Appendix: Quantum cutoff of STM light emission

Problem

A gold tip faces Au(111). The sample is at +1.8 V relative to the tip, and the current is 1 nA. Model the junction by energy-independent channel transmissions τₙ, with τₙ ≪ 1 in tunnelling. The gap-plasmon response, radiative yield included, is an assumed Lorentzian

p(ħω) = p₀γ²/[(ħω − Eₚ)² + γ²],

with assumed Eₚ = 1.7 eV, γ = 0.1 eV and p₀ = 10⁻⁴ eV⁻¹. Find

(a) the cutoff wavelength at T = 0;
(b) the spectral maximum at T = 0;
(c) the emission at ħω = 1.9 eV and 300 K;
(d) the change at T = 0 in a contact with one channel of assumed τ = 0.9 and the same V and p.

Solution

Conventions: e > 0, G₀ = 2e²/h, and N is the number of photons per unit time and photon energy. The plasmon mode is initially empty and couples weakly and linearly to the current. The golden rule then gives N = S p/e², where S is the current noise at which the electrons give up ħω.

For one channel, let P = diag(1, 0) select the tip lead. With the scattering matrix s, the current matrix between states incoming from tip and sample is A = P − s†Ps. Unitarity gives |A₁₂|² = |A₂₁|² = τ(1 − τ) and A₁₁² = A₂₂² = τ².

An electron from a lead at chemical potential μ enters a state of a lead at μ′ after losing ħω. With x = μ − μ′ − ħω and the Fermi function f, its phase space is

F(x) = ∫ f(E)[1 − f(E + x)] dE.

Since f(E)[1 − f(E + x)] = [f(E) − f(E + x)]/(1 − e^(−x/kT)), and the difference integrates to x,

F(x) = x/(1 − e^(−x/kT)).

Summing over leads, channels and spin,

S = G₀ Σₙ {τₙ(1 − τₙ)[F(eV − ħω) + F(−eV − ħω)] + 2τₙ²F(−ħω)}.

At T = 0, F(x) = x for x > 0 and F(x) = 0 for x < 0. Hence

S = G₀ Σₙ τₙ(1 − τₙ)(eV − ħω) for ħω < eV,

and S = 0 above. In tunnelling the prefactor becomes G = G₀ Σₙ τₙ = I/V = 0.556 nA/V.

(a) Setting ħω = eV gives λ = hc/(eV) = 689 nm. Emission at T = 0 lies at longer wavelengths.

(b) Put u = eV − ħω and d = eV − Eₚ = 0.100 eV. Then N ∝ u/[(u − d)² + γ²], whose derivative has the sign of d² + γ² − u². The maximum is at

uₘ = √(d² + γ²) = 0.141 eV,

so ħωₘ = eV − uₘ = 1.659 eV, which corresponds to 748 nm. Its height is

Nₘ = Gp₀γ²/[2e²(uₘ − d)] = 4.19 × 10⁴ s⁻¹ eV⁻¹.

(c) Here x = eV − ħω = −0.100 eV and kT = 25.9 meV, so F(x) = 2.13 meV. The ratio F(−ħω)/F(x) is 1.1 × 10⁻²⁹, and F(−eV − ħω) is smaller still; both terms are dropped. With p = 2.00 × 10⁻⁵ eV⁻¹,

N = GF(x)p/e² = 148 s⁻¹ eV⁻¹.

Thermal occupation thus produces photons above the T = 0 cutoff.

The plot below shows the tunnelling spectrum N at T = 0 and at 300 K, with V = 1.8 V and I = 1 nA held fixed. The T = 0 curve peaks at ħωₘ and falls to zero at ħω = eV, whereas the thermal curve runs smoothly through the cutoff and leaves a weak tail above it.

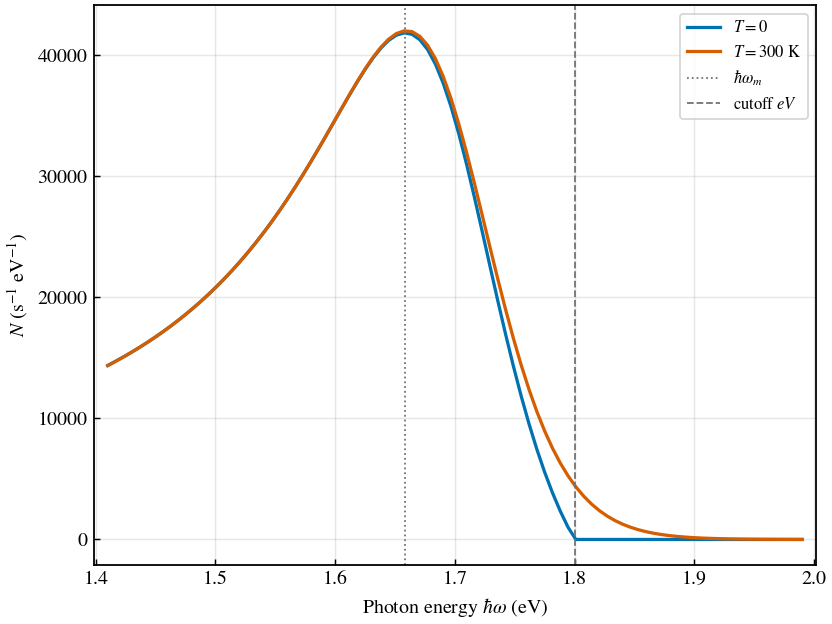

(d) G is replaced by G₀τ(1 − τ) = 6.97 × 10⁻⁶ A/V. The cutoff and ħωₘ stay the same, and the height becomes 5.25 × 10⁸ s⁻¹ eV⁻¹. The current is G₀τV = 126 µA, so the emission per transferred electron is 1 − τ = 0.100 times its tunnelling value.